# Equivalent ageing time across a temperature step

## Problem

A GeTe cell is written into the amorphous state at $t=0$, ages for $t_1$ = 10 s at $T_1$ = 300 K, and is then cooled instantaneously to $T_2$ = 200 K. The time since the step is $s$. Find the equivalent ageing time $t_2$, in which a freshly written cell held at $T_2$ would reach the same relaxed fraction. Find also the relative rise of the resistance, read at $T_2$, between $s=0$ and $s$ = 3 × 10⁷ s. Work in the sharp-front approximation defined below, then check the result with the full kinetics.

The cell is represented by a model with assumed parameters, so the numbers obtained are the model's and are not properties of GeTe.

1. The cell contains independent defects, all unrelaxed at $t=0$. A defect with barrier $E$ relaxes once and irreversibly, at the rate $\lambda(E,T)=\tau_0^{-1}e^{-E/k_BT}$. The attempt time is common to all defects and is assumed to be $\tau_0$ = 10⁻¹³ s.
2. The barriers do not change with time or temperature. They are distributed uniformly between the assumed limits $E_{\rm lo}$ = 0.2 eV and $E_{\rm hi}$ = 1.2 eV, a range of width $W=E_{\rm hi}-E_{\rm lo}$.
3. The resistance is $R=R_0\exp[(E_0+\Delta\, f)/k_BT]$, where $f$ is the relaxed fraction of the defects and $R_0$ and $E_0$ are constants. Complete relaxation raises the activation energy of conduction by an assumed $\Delta$ = 0.1 eV.

## Isothermal ageing

By premise 1, a defect is still unrelaxed with probability

$$p(E,t)=e^{-X},\qquad X(E,t)=\int_0^t\lambda\big(E,T(t')\big)\,dt' , \tag{1}$$

where $X$ is called the exposure. At constant temperature $X=\exp[(E_f-E)/k_BT]$, with

$$E_f=k_BT\ln\frac{t}{\tau_0}. \tag{2}$$

The probability $p$ rises from near 0 to near 1 over a few $k_BT$ around $E_f$, the relaxation front, at which $X=1$.

The **sharp-front approximation** replaces $p$ by a step at $E_f$ and takes $E_f$ as the whole state of the cell, however it was reached. For $E_{\rm lo}<E_f<E_{\rm hi}$ it gives

$$f(t,T)=\frac{k_BT\ln(t/\tau_0)-E_{\rm lo}}{W}. \tag{3}$$

Inserting (3) into premise 3 gives $R\propto t^{\nu}$ for a cell read at its ageing temperature. The drift exponent is $\nu=\Delta/W$ = 0.10 at either temperature. At the moment of the step the front stands at

$$E_1=k_BT_1\ln\frac{t_1}{\tau_0}, \tag{4}$$

which is 0.833 eV and lies inside the spectrum.

## The attempt (wrong)

**This attempt is wrong, and so are both of its answers.**

**Line A.** The mean barrier is $\bar E=(E_{\rm lo}+E_{\rm hi})/2$ = 0.70 eV.

**Line B.** "Relaxation is thermally activated, so cooling slows it by one Arrhenius factor, that of the mean barrier":

$$t_2^{\rm w}=\bar A\,t_1,\qquad \bar A=\exp\left[\bar E\left(\frac{1}{k_BT_2}-\frac{1}{k_BT_1}\right)\right].$$

The superscript w marks the wrong value. The factor is $\bar A$ = 7.58 × 10⁵.

**Line C.** After the step the cell behaves as one that has been at $T_2$ for the time $t_2^{\rm w}+s$. Its relaxed fraction is $f(t_2^{\rm w}+s,T_2)$, and

$$\frac{R(s)}{R(0)}=\left(1+\frac{s}{t_2^{\rm w}}\right)^{\nu},$$

where $R(0)$ is the resistance at $T_2$ just after the step.

**Wrong answers.** The equivalent time is 7.58 × 10⁶ s, and the resistance rises by 17.4 % during the hold.

## The symptom

**The relaxed fraction jumps backwards at the step.** The rates in (1) are finite, so an instantaneous step adds no exposure and $f$ must be continuous. Because relaxation is irreversible, $f$ also cannot decrease.

Just before the step, (3) gives $f(t_1,T_1)$ = 0.633. Just after it, line C gives $f(t_2^{\rm w},T_2)$ = 0.589. To find the difference in general, take the logarithm of line B:

$$k_BT_2\ln\frac{t_2^{\rm w}}{\tau_0}=\frac{T_2}{T_1}E_1+\left(1-\frac{T_2}{T_1}\right)\bar E .$$

Subtracting $E_1$ and dividing by $W$ gives

$$\delta f=\left(1-\frac{T_2}{T_1}\right)\frac{\bar E-E_1}{W}. \tag{5}$$

Here $\delta f$ = −0.0445: the attempt returns relaxed defects to the unrelaxed state, against premise 1. With both states read at $T_2$, the jump multiplies the resistance by $\exp(\Delta\,\delta f/k_BT_2)$ = 0.773. This factor cancels in the ratio of line C, so the check has to be made on $f$ itself.

**No other constant factor removes the symptom.** Suppose that one constant $A$ gave $f(At,T_2)=f(t,T_1)$ over an interval of ages $t$. Differentiating both sides with respect to $\ln t$ and using (3) would give $k_BT_2/W=k_BT_1/W$, which is false for $T_2\ne T_1$. A constant factor shifts the line of $f$ against $\ln t$ sideways, whereas the lines at the two temperatures differ in slope.

## The faulty line

The fault is in **line B**. Line A is a correct average, and the form of line C is confirmed below. For defects with one barrier $E$, the ratio of the rates is

$$A(E)=\frac{\lambda(E,T_1)}{\lambda(E,T_2)}=\exp\left[E\left(\frac{1}{k_BT_2}-\frac{1}{k_BT_1}\right)\right]. \tag{6}$$

This runs from 47.9 at $E_{\rm lo}$ to 1.20 × 10¹⁰ at $E_{\rm hi}$, so cooling does not rescale the time of all defects by a common factor.

Line B selects the factor of defects that the front has already passed. At $T_1$ the front crosses $\bar E$ at

$$t_*=\tau_0\,e^{\bar E/k_BT_1}, \tag{7}$$

which is 0.0575 s. At the step these defects have the exposure $X=t_1/t_*$ = 174, and the fraction $e^{-X}$ of them is left. The next defects to relax are those at the front, with barrier $E_1$.

## The mended derivation

**Step 1: match the states.** By (3), equal relaxed fractions mean equal front positions:

$$k_BT_2\ln\frac{t_2}{\tau_0}=k_BT_1\ln\frac{t_1}{\tau_0}.$$

With $r=T_1/T_2$, the solution is

$$\boxed{t_2=\tau_0\left(\frac{t_1}{\tau_0}\right)^{r}} \tag{8}$$

or, equivalently, $t_2=\tau_0e^{E_1/k_BT_2}$.

**Step 2: find the motion of the front.** Differentiating (2) gives $dE_f/dt=k_BT/t$. Eliminating $t$ with (2) leaves

$$\frac{dE_f}{dt}=\frac{k_BT}{\tau_0}\,e^{-E_f/k_BT}. \tag{9}$$

Since $E_f$ is taken as the whole state, (9) holds after the step as well, with $T=T_2$ and the initial value $E_1$. Separation of the variables gives

$$s=\frac{\tau_0}{k_BT_2}\int_{E_1}^{E_f}e^{E/k_BT_2}\,dE=\tau_0e^{E_f/k_BT_2}-t_2 ,$$

and hence

$$E_f(s)=k_BT_2\ln\frac{t_2+s}{\tau_0}. \tag{10}$$

This is the isothermal law (2) with its time origin placed $t_2$ before the step. At $s=0$ it returns $E_1$, so $f$ is continuous and the symptom is gone.

**Step 3: convert to resistance.** By premise 3, $\ln[R(s)/R(0)]=\nu\,[E_f(s)-E_1]/k_BT_2$. Therefore

$$\boxed{\frac{R(s)}{R(0)}=\left(1+\frac{s}{t_2}\right)^{\nu}} \tag{11}$$

For $s\ll t_2$ the relative rise is linear, $\nu s/t_2$. For $s\gg t_2$ the power law with exponent $\nu$ returns. Equations (8) to (11) rest on premises 1 to 3, the sharp-front approximation and a front inside the spectrum.

**Step 4: identify the acceleration factor.** From (4), (6) and (8),

$$\frac{t_2}{t_1}=\left(\frac{t_1}{\tau_0}\right)^{r-1}=A(E_1). \tag{12}$$

The factor required is that of the barrier at the front. For a cooling step it grows with the age of the cell, because $E_1$ does.

**Answers.** With $r$ = 1.5, the factor is $A(E_1)$ = 1.00 × 10⁷ and the equivalent time is $t_2$ = **1.00 × 10⁸ s**. During the hold the front advances to 0.838 eV, still inside the spectrum, and the resistance rises by **2.66 %**.

## Check with the full kinetics

Keep the smooth probability (1), and define $u=e^{(E_1-E)/k_BT_1}$ and $x=s/t_2$, with $t_2$ given by (8). The exposure gathered at $T_1$ is $u$. That gathered at $T_2$ is $(s/\tau_0)e^{-E/k_BT_2}=xu^r$. Thus

$$p=\exp(-u-xu^r).$$

A cell kept at $T_2$ for the time $t_2+s$ has instead $p=\exp(-u^r-xu^r)$. For $r\ne1$ the two profiles coincide at $u=1$, that is at $E_1$, and differ at every other barrier.

Integrate the loss of unrelaxed defects over the spectrum, using $|dE|=rk_BT_2\,du/u$. Premise 3 then gives

$$\ln\frac{R(s)}{R(0)}=\nu\,\Phi(x),\qquad \Phi(x)=r\int_0^\infty e^{-u}\left(1-e^{-xu^r}\right)\frac{du}{u}. \tag{13}$$

The limits have been extended to 0 and $\infty$ from $u_{\rm hi}$ = 6.93 × 10⁻⁷ and $u_{\rm lo}$ = 4.37 × 10¹⁰, the values of $u$ at $E_{\rm hi}$ and $E_{\rm lo}$. Since $1-e^{-z}$ is at most $z$ and at most 1, this adds less than $xu_{\rm hi}^r+re^{-u_{\rm lo}}/u_{\rm lo}$ to $\Phi$. For $r=1$, Frullani's integral gives $\Phi=\ln(1+x)$, which reproduces (11).

**Early times.** Expanding the bracket in (13) to first order in $x$ gives

$$\Phi\simeq xr\int_0^\infty u^{r-1}e^{-u}\,du=\Gamma(1+r)\,x ,$$

where $\Gamma$ is the gamma function. The initial slope is that of (11) with $t_2$ replaced by $t_2/\Gamma(1+r)$, which is 0.752 $t_2$.

**Late times.** Split the integrand with

$$e^{-u}\left(1-e^{-xu^r}\right)=\left(e^{-u}-e^{-xu^r}\right)+e^{-xu^r}\left(1-e^{-u}\right).$$

For small $\epsilon$, $\int_\epsilon^\infty e^{-u}du/u=-\ln\epsilon-\gamma+O(\epsilon)$, where $\gamma$ is Euler's constant. As $\epsilon\to0$, the first part therefore contributes

$$r(-\ln\epsilon-\gamma)+\ln(x\epsilon^r)+\gamma=\ln x-(r-1)\gamma .$$

The second part is positive and less than $r\int_0^\infty e^{-xu^r}du=\Gamma(1/r)\,x^{-1/r}$, which vanishes for large $x$. The late drift is thus that of (11) with $t_2$ replaced by $e^{(r-1)\gamma}t_2$, which is 1.33 $t_2$.

Both correction factors depend on $r$ and not on $t_1$ or $\tau_0$. Equation (8) therefore remains the time scale of the resumed drift when the front has its finite width.

## Size of the error

By (7), $\bar A=(t_*/\tau_0)^{r-1}$. Dividing (12) by this gives the error factor

$$Q=\frac{t_2}{t_2^{\rm w}}=\left(\frac{t_1}{t_*}\right)^{r-1}. \tag{14}$$

For a cooling step, the attempt overestimates the equivalent time when $t_1<t_*$ and underestimates it when $t_1>t_*$. It agrees with (8) at $t_1=t_*$, where the front stands at the mean barrier and the jump (5) vanishes. For the step from 300 K to 200 K:

| $t_1$ (s) | $E_1$ (eV) | $t_2^{\rm w}$ (s), wrong | $t_2$ (s), from (8) | $Q$ |
|---|---|---|---|---|
| 0.001 | 0.595 | 758 | 100 | 0.132 |
| 0.1 | 0.714 | 7.58 × 10⁴ | 1.00 × 10⁵ | 1.32 |
| 10 | 0.833 | 7.58 × 10⁶ | 1.00 × 10⁸ | 13.2 |
| 1000 | 0.952 | 7.58 × 10⁸ | 1.00 × 10¹¹ | 132 |

The resistance ratio of line C exceeds that of (11) by the factor $[(1+Qx)/(1+x)]^{\nu}$. For $t_1$ = 10 s this grows from 1 towards $Q^\nu$ = 1.29, the reciprocal of the spurious jump factor. For this $t_1$ the relative rises $R(s)/R(0)-1$ are:

| $s$ (s) | Attempt, wrong (%) | Sharp front (11) (%) | Full kinetics (13) (%) |
|---|---|---|---|
| 10⁶ | 1.25 | 0.0996 | 0.132 |
| 3 × 10⁷ | 17.4 | 2.66 | 3.15 |
| 10⁹ | 63.1 | 27.1 | 25.7 |

In each row the attempt overestimates the drift and lies further from the full kinetics than the sharp-front result does.

Compared with the sharp-front result (11) and the full kinetics (13), the attempt gives too large a rise $R(s)/R(0)-1$ at every $s$ plotted, for $t_1$ = 10 s and the step from 300 K to 200 K. At early times it lies above (11) by the factor $Q$ = 13.2, and it bends away from linear growth near $t_2^{\rm w}$ instead of $t_2$. The full kinetics stays much closer to (11), starting above it by the factor $\Gamma(1+r)$ = 1.33 and passing slightly below it at late times.

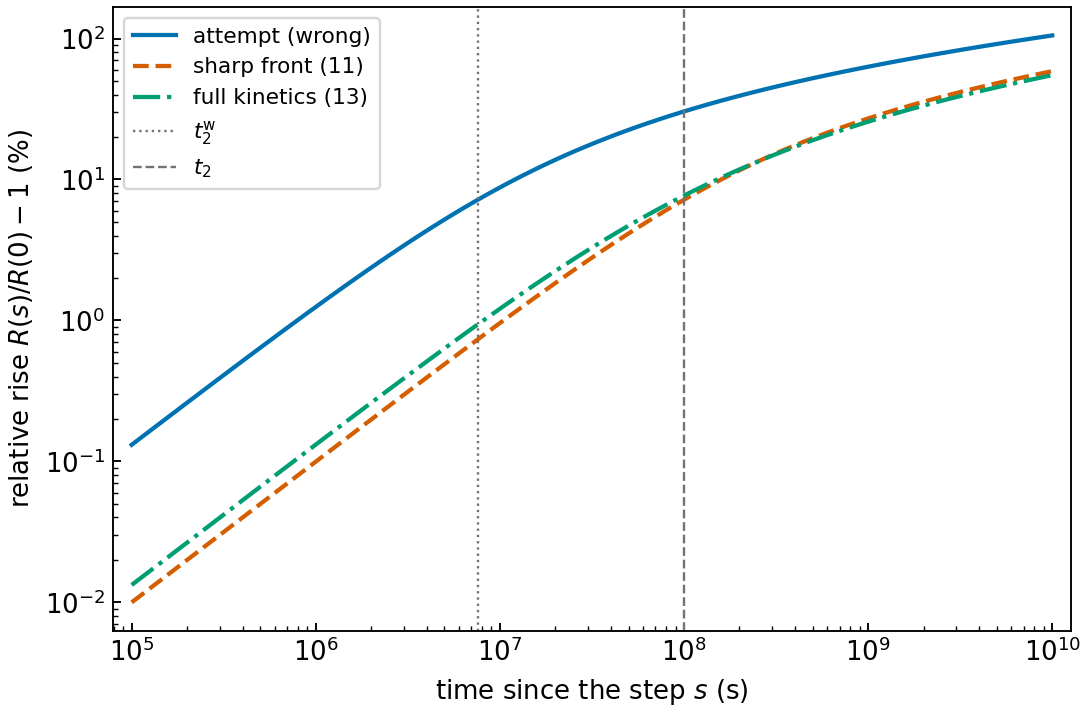

For the cell of the problem, the single Arrhenius factor makes the equivalent time **too short by a factor of 13.2**, and the initial drift rate $\nu/t_2$ too large by the same factor. It overstates the resistance rise during the hold of 3 × 10⁷ s by a factor of 6.53 relative to the sharp-front result, and by a factor of 5.52 relative to the full kinetics.